# One power law for electron and hole triggering

Dear colleague,

For your 4H-SiC ultraviolet avalanche diode I take an assumed ratio $k=\beta/\alpha=$ 10 of the hole to the electron ionisation coefficient, the same at every depth. Then the two triggering probabilities are tied together by

$$1-P_h=(1-P_e)^k ,$$

where each carrier enters at the edge from which it crosses the whole multiplication region. Two ionising planes suffice to show this exactly. All numbers below belong to the models used here, not to silicon carbide.

## Conventions and premises

Electrons drift to the right, holes to the left. $P_e$ belongs to an electron injected at the left edge, $P_h$ to a hole injected at the right edge. A carrier triggers if its chain of descendants never ends. I write $u=1-P_e$ and $v=1-P_h$ for the failure probabilities, and give them an index or an argument when the carrier starts elsewhere.

Carriers act independently, do not recombine, and leave the field unchanged. Their chance to ionise depends on position, not on their past.

## The two-plane model

Put two planes in the path. They separate a left region 0, a middle region 1 and a right region 2. At plane $j$ an electron gets one try to create a pair, with success probability $p_j$. A hole gets $k$ independent tries with the same $p_j$. The mean numbers of pairs per crossing are therefore $p_j$ and $kp_j$, in the required ratio. After a crossing, all new electrons emerge on the right of the plane and all new holes on its left.

One plane cannot sustain an avalanche, because every carrier has left after the first crossing. Two planes are thus the fewest that can.

A pair created at plane $j$ fails to trigger with probability $z_j=u_jv_{j-1}$. Averaging over one try gives the factor

$$g_j=1-p_j+p_jz_j ,$$

and $k$ independent tries give $g_j^k$. The original carrier must fail too, so

$$u_{j-1}=u_j\,g_j,\qquad v_j=v_{j-1}\,g_j^k .$$

The same $z_j$ stands in both equations, since either kind of carrier creates the same kind of pair at the same plane. Carriers that have reached their exit cannot trigger: $u_2=1$ and $v_0=1$.

## Closed solution

Set $r=g_1$. With $z_1=u_1$ and $z_2=v_1$ the equations for the middle region read

$$v_1=r^k,\qquad 1-r=p_1(1-u_1),\qquad 1-u_1=p_2(1-r^k).$$

Eliminating $u_1$ gives $1-r=p_1p_2(1-r^k)$. One solution is $r=1$, no avalanche. Dividing by $1-r$ leaves

$$p_1p_2\,(1+r+\dots+r^{k-1})=1 .$$

The sum rises steadily from 1 to $k$ as $r$ goes from 0 to 1. For $1/k<p_1p_2<1$ there is thus one root between 0 and 1. The extinction theorem for branching processes selects the smallest non-negative solution, which is this root.

It is convenient to choose $r$ and $p_1$ and to read off the rest:

$$p_2=\frac{1-r}{p_1(1-r^k)},\qquad u_1=1-\frac{1-r}{p_1},$$

with the condition $p_2\le 1$. The edge values follow from the crossing rules:

$$u_0=r\,u_1,\qquad v_2=v_1g_2^k=r^ku_1^k=u_0^k .$$

This is the power law, with no approximation.

## Numbers

I take an assumed $r=$ 0.9 and three assumed values of $p_1$. They shift the ionisation between the planes, as a change of field profile would.

| $p_1$ | $p_2$ | $1-P_e=u_0$ | $1-P_h=v_2$, from the crossing rule | $(1-P_e)^k$ |
|---|---|---|---|---|
| 0.2 | 0.768 | 0.450 | 3.41 × 10⁻⁴ | 3.41 × 10⁻⁴ |
| 0.4 | 0.384 | 0.675 | 0.0196 | 0.0196 |
| 0.8 | 0.192 | 0.787 | 0.0917 | 0.0917 |

The last two columns agree in every row, although $P_e$ itself changes. In the middle row, $P_e=$ 0.325 and $P_h=$ 0.980.

The choice of edges matters. If both carriers start in the middle region of that same row, the hole fails with probability $v_1=$ 0.349, whereas $u_1^k=$ 0.0563. The law does not link carriers that start at a common place.

## The general statement

For $N$ planes with any strengths $p_j$, multiply the crossing rules from edge to edge:

$$u_0=\prod_{j=1}^{N}g_j,\qquad v_N=\prod_{j=1}^{N}g_j^k=u_0^k .$$

The two-plane result is the case $N=2$.

For a continuous region $0<x<W$, let an electron ionise in $dx$ with probability $\alpha(x)\,dx$ and a hole with probability $\beta(x)\,dx$. An ionising electron leaves two electrons and one hole, so

$$u(x)=(1-\alpha\,dx)\,u(x+dx)+\alpha\,dx\,u^2v .$$

This equation and its counterpart for the hole give

$$\frac{du}{dx}=\alpha u(1-uv),\qquad \frac{dv}{dx}=-\beta v(1-uv).$$

Let $A=\int_0^W\alpha\,dx$ be finite. A carrier can then cross without ionising, so $u$ and $v$ are positive and we may divide by them. With $\beta=k\alpha$,

$$\frac{d}{dx}\left(\ln v+k\ln u\right)=0 ,$$

hence $vu^k$ has the same value at both edges. The exits impose $v(0)=1$ and $u(W)=1$, and therefore

$$v(W)=u(0)^k .$$

The profile $\alpha(x)$ has dropped out, and $k$ may here be any positive constant, integer or not.

The plot below shows $P_h$ against $P_e$ for the assumed $k=$ 10 and, for comparison, for $k=3$ and $k=1$; the points are the three rows of the two-plane table. All three points lie on the curve for $k=$ 10, although the ionisation is divided differently between the planes in each. The larger $k$ is, the more steeply $P_h$ rises at small $P_e$.

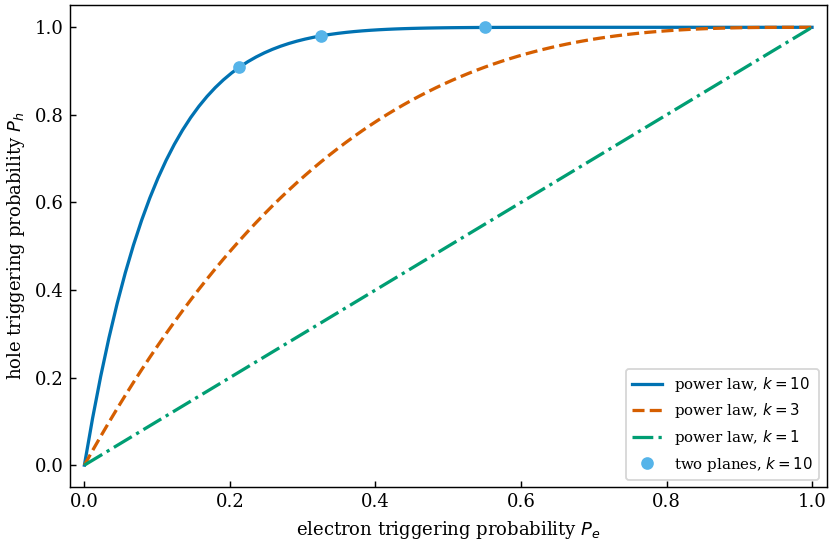

## What the two models share

The power law is common to both; the ionisation strength needed for a given $P_e$ is not. In the continuous region insert $uv=u_0^ku^{1-k}$, where $u_0=u(0)<1$ and $k\ne1$. Integration gives

$$A=\int_{u_0}^{1}\frac{du}{u\,(1-u_0^ku^{1-k})}
=\frac{1}{k-1}\ln\frac{u_0^{1-k}(1-u_0^k)}{1-u_0} .$$

$A$ is the mean number of pairs that one electron creates directly while crossing the region. For the $P_e$ of the middle row it must be 0.516. In the two-plane model the same mean is $p_1+p_2=$ 0.784, which is larger. Both models nevertheless give the same $P_h$, because it depends on $P_e$ and $k$ alone.

## Use in your measurement

Under the premises above, two measured triggering probabilities between 0 and 1 determine the ratio without knowledge of the field profile:

$$k=\frac{\ln(1-P_h)}{\ln(1-P_e)} .$$

Both must refer to injection at the edges defined above. As $P_e\to0$, the power law gives $P_h/P_e\to k$: near threshold the hole is favoured by the full ratio of the coefficients. At larger $P_e$ the ratio $P_h/P_e$ falls below $k$; in the middle row it is 3.02. The logarithms still return $k=$ 10.